# Mean wall velocity above Walker breakdown: limits and scaling

A field $H$ along the easy axis drives a domain wall at constant speed up to the Walker field $H_W$. Above $H_W$ the magnetization inside the wall precesses and the speed oscillates. This page derives the time-averaged velocity in the rigid-width model, expands it in each parameter and locates the crossovers.

## Model and conventions

We use SI units. The film normal $z$ is the easy axis, and the magnetization $M_s\mathbf m$ depends on $x$ and $t$, with

$$\mathbf m=(-\sin\theta\sin\phi,\ \sin\theta\cos\phi,\ \cos\theta).$$

Thus $\phi=0$ is a Bloch wall and $\phi=\pi/2$ a Néel wall. The energy per unit wall area is

$$E=\int\left[A(\partial_x\mathbf m)^2+K(1-m_z^2)+K_d\,m_x^2-\mu_0M_sHm_z\right]dx .$$

Here $A$ is the exchange stiffness, $K$ the effective out-of-plane anisotropy including the shape term, and $K_d>0$ a local anisotropy that represents the magnetostatic cost of the Néel orientation. The field $H>0$ is constant. The model has no Dzyaloshinskii–Moriya interaction, pinning, current or thermal noise.

The dynamics is the Gilbert equation,

$$\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf H_{\rm eff}=-\frac{1}{\mu_0M_s}\frac{\delta E}{\delta\mathbf m},$$

with damping $\alpha>0$ and $\gamma_0=\mu_0\gamma$, where $\gamma>0$ is the magnitude of the gyromagnetic ratio. In angles it reads

$$\dot\theta+\alpha\sin\theta\,\dot\phi=-\frac{\gamma}{M_s\sin\theta}\frac{\delta E}{\delta\phi},\qquad \sin\theta\,\dot\phi-\alpha\dot\theta=\frac{\gamma}{M_s}\frac{\delta E}{\delta\theta}.$$

We restrict the wall to a uniform angle $\phi(t)$ and the profile $\theta=2\arctan e^{(x-q)/\Delta}$ centred at $q(t)$. The up domain lies on the left, so the field favours increasing $q$. Since $\partial_x\theta=\sin\theta/\Delta$ and $\int\sin^2\theta\,dx=2\Delta$, the energy is, up to a constant,

$$E=2\frac{A}{\Delta}+2\Delta\,(K+K_d\sin^2\phi)-2\mu_0M_sHq .$$

At fixed $\phi$ this is least for the width $\sqrt{A/(K+K_d\sin^2\phi)}$. The rigid-width premise freezes the width at $\Delta=\sqrt{A/K}$. We adopt it for $K_d\ll K$ and $H\ll H_A=\frac{2}{\mu_0M_s}K$.

Insert $\dot\theta=-\dot q\sin\theta/\Delta$, multiply both angular equations by $\sin\theta$ and integrate over $x$. The integrals of the variational derivatives become $\partial E/\partial\phi$ and $-\Delta\,\partial E/\partial q$, which gives

$$\frac{\dot q}{\Delta}-\alpha\dot\phi=\frac{\gamma_0H_K}{2}\sin2\phi,\qquad \dot\phi+\alpha\frac{\dot q}{\Delta}=\gamma_0H,\tag{1}$$

with $H_K=\frac{2}{\mu_0M_s}K_d$.

## Dimensional analysis

Equations (1) contain five parameters, $\Delta$, $\gamma_0$, $H_K$, $H$ and $\alpha$, built from three dimensions: length, time and field. Two independent dimensionless groups remain. We choose $\alpha$ and $h=H/H_W$, and define

$$H_W=\frac{\alpha H_K}{2},\qquad v_W=\frac{\gamma_0\Delta H_K}{2},\qquad \tau=\frac{\gamma_0H_W}{1+\alpha^2}\,t .$$

Solving (1) for the two rates gives

$$\frac{d\phi}{d\tau}=h-\sin2\phi,\qquad \frac{\dot q}{v_W}=\frac{\alpha^2h+\sin2\phi}{1+\alpha^2}.\tag{2}$$

The mean velocity therefore has the form $v=v_W\,u(h,\alpha)$. In terms of the film parameters the scales are

$$\mu_0H_W=\frac{\alpha K_d}{M_s},\qquad v_W=\frac{\gamma K_d}{M_s}\sqrt{\frac AK}.$$

The constants $A$ and $K$ enter (1) through $\Delta$ alone. They multiply every velocity by $\sqrt{A/K}$ and leave the crossover fields unchanged. The constants $K_d$ and $M_s$ enter through their ratio. The damping sets $H_W$ but drops out of $v_W$.

## The mean velocity

**Steady motion, $h\le1$.** The angle settles at $\sin2\phi=h$, on the branch with $\cos2\phi\ge0$. Equation (2) then gives $u=h$, or

$$v=\frac{\gamma_0\Delta}{\alpha}H .$$

This linear law has no higher-order corrections within the model, and it reaches $v_W$ at $H_W$. A small disturbance of $\phi$ decays at the rate $2\sqrt{1-h^2}$ per unit $\tau$, which vanishes at the threshold.

**Precession, $h>1$.** Now $d\phi/d\tau$ is positive at every angle. The velocity repeats each time $\phi$ advances by $\pi$. With $\xi=\tan\phi$, this takes

$$\tau_p=\int_0^\pi\frac{d\phi}{h-\sin2\phi}=\int_{-\infty}^{\infty}\frac{d\xi}{h\xi^2-2\xi+h}=\frac{\pi}{\sqrt{h^2-1}}.$$

In physical time the period is

$$T=\frac{\pi(1+\alpha^2)}{\gamma_0\sqrt{H^2-H_W^2}}.$$

Average the second of equations (1) over one period, using $\langle\dot\phi\rangle=\pi/T$. The result is

$$\boxed{v=\frac{\gamma_0\Delta}{\alpha}\left[H-\frac{\sqrt{H^2-H_W^2}}{1+\alpha^2}\right]}\qquad u=h-\frac{\sqrt{h^2-1}}{1+\alpha^2}.\tag{3}$$

Averaging the first of equations (2) gives $\langle\sin2\phi\rangle=h-\sqrt{h^2-1}$, so (3) can also be written as

$$u=\frac{\alpha^2h}{1+\alpha^2}+\frac{h-\sqrt{h^2-1}}{1+\alpha^2}.\tag{4}$$

The first term is a damping drift that grows with field. The second is the average effect of the $K_d$ torque. It is positive because $\phi$ turns more slowly where $\sin2\phi>0$, and it falls with field as the rotation becomes more uniform.

## Limits in the field

### Just above threshold

Put $h=1+\epsilon$, so that $\sqrt{h^2-1}=\sqrt{2\epsilon}\,(1+\epsilon/4+\dots)$. Then

$$u=1-\frac{\sqrt{2\epsilon}}{1+\alpha^2}+\epsilon-\frac{\sqrt2\,\epsilon^{3/2}}{4(1+\alpha^2)}+O(\epsilon^{5/2}).$$

The velocity is continuous at $H_W$ and leaves it with an infinite negative slope. The square root outweighs the linear term for $\epsilon\ll2/(1+\alpha^2)^2$.

The exponent 1/2 comes from a bottleneck at $\phi=\pi/4$. With $\eta=\phi-\pi/4$, the angle equation there is $d\eta/d\tau\simeq\epsilon+2\eta^2$. Its passage time is $\pi/\sqrt{2\epsilon}$, which is the leading term of $\tau_p$. The wall therefore spends most of each period at a speed close to $v_W$, and the interruptions become rarer as $\epsilon\to0$.

### High field

For $h\gg1$ use $h-\sqrt{h^2-1}=1/(2h)+1/(8h^3)+O(h^{-5})$ in (4). Restoring the units gives

$$v=v_\infty\left[1+\frac{H_K^2}{8H^2}+\frac{\alpha^2}{2}\left(\frac{H_K^2}{8H^2}\right)^2+\dots\right],\qquad v_\infty=\frac{\alpha\,\gamma_0\Delta H}{1+\alpha^2}.\tag{5}$$

The velocity approaches the line $v_\infty$ from above. The slope of this line is smaller than the steady slope by the factor $\alpha^2/(1+\alpha^2)$.

The leading relative correction in (5) contains $H_K$ and no $\alpha$. At small damping the condition $H\gg H_W$ is therefore insufficient for $v\simeq v_\infty$, which needs $H\gg H_K/\sqrt8$.

To find where $v$ exceeds $v_\infty$ by a chosen fraction $\delta$, set the ratio of the two terms in (4) equal to $\delta$. This gives $\sqrt{1-h^{-2}}=1-\delta\alpha^2$, and hence

$$H_\delta=\frac{H_K}{2\sqrt{\delta\,(2-\delta\alpha^2)}},\qquad \delta\alpha^2<1.\tag{6}$$

For $\alpha<1$, the choice $\delta=1$ marks the field at which the damping drift overtakes the torque term. For $\alpha\ge1$ the drift is the larger term at every $h>1$.

## Crossovers

**Velocity minimum.** Differentiating (3) gives

$$\frac{du}{dh}=1-\frac{h}{(1+\alpha^2)\sqrt{h^2-1}},\qquad \frac{d^2u}{dh^2}=\frac{(h^2-1)^{-3/2}}{1+\alpha^2}>0 .$$

The slope rises from $-\infty$ to a positive limit, so there is a single minimum, at

$$h_m=\frac{1+\alpha^2}{\alpha\sqrt{2+\alpha^2}},\qquad u_m=\frac1{h_m}.\tag{7}$$

The differential mobility $dv/dH$ is negative between $H_W$ and $H_m=h_mH_W$. The minimum velocity $v_m=u_mv_W$ obeys $v_mH_m=v_WH_W$ for every $\alpha$.

**Recovery of the Walker velocity.** Setting $u=1$ at $h>1$ gives $(1+\alpha^2)^2(h-1)=h+1$, with the solution

$$h_r=1+\frac{2}{\alpha^2(2+\alpha^2)}.\tag{8}$$

The mean velocity is thus lower than $v_W$ for $H_W<H<H_r=h_rH_W$.

**End of backward motion.** By (2), the lowest instantaneous velocity in a cycle is $v_W(\alpha^2h-1)/(1+\alpha^2)$. For $\alpha<1$ the wall moves backwards during part of each cycle when $H_W<H<H_b=H_K/(2\alpha)$. For $\alpha\ge1$ there is no such interval.

## Limits in the damping

### The crossovers

Expanding (7) and (8) in $\alpha^2$ or in $\alpha^{-2}$ gives the leading terms and first corrections:

| Quantity | $\alpha\ll1$ | $\alpha\gg1$ |
|---|---|---|
| $h_m$ | $(1+3\alpha^2/4)/(\sqrt2\,\alpha)$ | $1+1/(2\alpha^4)$ |
| $u_m$ | $\sqrt2\,\alpha\,(1-3\alpha^2/4)$ | $1-1/(2\alpha^4)$ |
| $h_r$ | $1/\alpha^2+1/2$ | $1+2/\alpha^4$ |

At small damping the three characteristic fields separate:

$$H_W=\frac{\alpha H_K}{2},\qquad H_m\simeq\frac{H_K}{\sqrt8},\qquad H_r\simeq\frac{H_K}{2\alpha}.$$

Lowering $\alpha$ widens and deepens the dip in $v(H)$, while the field of the minimum tends to a constant. At large damping both the depth of the dip and its width in $h$ shrink as $\alpha^{-4}$. The two regimes meet near $\alpha=1$, where the high-field mobility $\gamma_0\Delta\,\alpha/(1+\alpha^2)$ has its maximum, $\gamma_0\Delta/2$.

### Fixed reduced field

At fixed $h>1$, equation (3) gives

$$u=h-\sqrt{h^2-1}+\alpha^2\sqrt{h^2-1}+O(\alpha^4)\qquad(\alpha\ll1),$$

$$u=h-\alpha^{-2}\sqrt{h^2-1}+O(\alpha^{-4})\qquad(\alpha\gg1).$$

The first limit has a finite velocity as $\alpha\to0$, but the applied field $H=h\alpha H_K/2$ goes to zero along with $\alpha$. The second continues the steady law $u=h$ through the threshold.

### Fixed applied field

Now hold $p=2H/H_K=\alpha h$ fixed. The motion is steady for $\alpha\ge p$, with $u=p/\alpha$. For $\alpha<p$ the wall precesses, and

$$u=\frac1\alpha\left[p-\frac{\sqrt{p^2-\alpha^2}}{1+\alpha^2}\right].$$

For $\alpha\ll\min(1,p)$ this becomes

$$u=\alpha\left(p+\frac1{2p}\right)-\alpha^3\left(p+\frac1{2p}-\frac1{8p^3}\right)+O(\alpha^5).$$

The factor $1/\alpha$ in (3) therefore causes no divergence. At fixed field the mean velocity vanishes as $\alpha$ for weak damping and as $1/\alpha$ for strong damping.

## Limits in the wall anisotropy

Hold $H$, $\alpha$ and $\Delta$ fixed. As $H_K\to0$ the threshold goes to zero and $v\to v_\infty$, with the correction quadratic in $H_K$ given by (5). The velocity grows with $H_K$ until $H_K=2H/\alpha$, where precession stops. Beyond that value $v=\gamma_0\Delta H/\alpha$, independent of $H_K$. Over the whole range, $H_K$ changes the velocity by the factor $1+\alpha^{-2}$.

## Numbers for a model film

Take a model ferromagnetic semiconductor film of the GaMnAs kind with an out-of-plane easy axis. All its parameters are assumed, so the results belong to the model:

- $M_s$ = 30 kA/m and $A$ = 0.1 pJ/m
- $K$ = 10 kJ/m³ and $K_d$ = 300 J/m³
- $\alpha$ = 0.2, and $\gamma=g\mu_B/\hbar$ with $g$ = 2

These give $\Delta$ = 3.16 nm, $\mu_0H_K$ = 20 mT, $\mu_0H_W$ = 2 mT and $v_W$ = 5.56 m/s. The premises involve $K_d/K$ = 0.030 and $\mu_0H_A$ = 667 mT. The width that minimises $E$ at fixed $\phi$ differs from $\Delta$ by at most 1.5%.

The table compares (3) with the high-field forms in (5). Velocities are in m/s.

| $h$ | $\mu_0H$ (mT) | $v$ from (3) | $v_\infty$ | Two terms of (5) | $1/T$ (GHz) |
|---|---|---|---|---|---|
| 1.1 | 2.20 | 3.67 | 0.235 | 2.67 | 0.0493 |
| 2 | 4 | 1.86 | 0.428 | 1.76 | 0.186 |
| 5 | 10 | 1.61 | 1.07 | 1.60 | 0.527 |
| 10 | 20 | 2.41 | 2.14 | 2.41 | 1.07 |
| 25 | 50 | 5.45 | 5.35 | 5.45 | 2.69 |

In the first row, exceeding $H_W$ by 10% lowers the velocity by 34% from $v_W$. In the last three rows the two-term form is within 1% of (3). By (6), the line $v_\infty$ comes within a fraction $\delta$ = 0.1 at 22.4 mT, which is 11.2 times the Walker field. Backward motion ends at 50 mT.

The next table adds two further assumed values of the damping, with the other parameters, and hence $v_W$, unchanged.

| $\alpha$ | $\mu_0H_W$ (mT) | $\mu_0H_m$ (mT) | $\mu_0H_r$ (mT) | $v_m$ (m/s) |
|---|---|---|---|---|
| 0.1 | 1 | 7.12 | 101 | 0.781 |
| 0.2 | 2 | 7.28 | 51.0 | 1.53 |
| 0.4 | 4 | 7.89 | 27.1 | 2.82 |

The largest field in this table is 0.15 of $H_A$. From the first row to the last, $H_W$ rises by a factor of 4 and $H_r$ falls by a factor of 3.70, while $H_m$ moves by 11%.

How does the damping reshape the whole curve $v(H)$? The figure shows the steady law below $H_W$ and (3) above it on logarithmic axes, for $\alpha$ = 0.1, 0.2 and 0.4 with the other film parameters fixed. Every curve breaks down at the same $v_W$ = 5.56 m/s, and lowering $\alpha$ widens and deepens the dip that follows, while the minimum stays near $\mu_0H_K/\sqrt8$ = 7.07 mT.

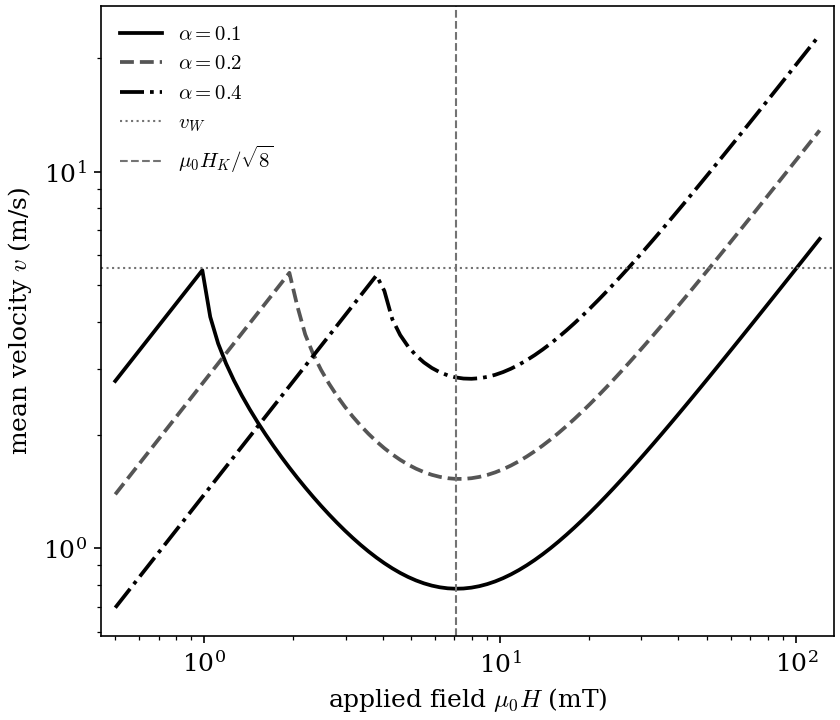

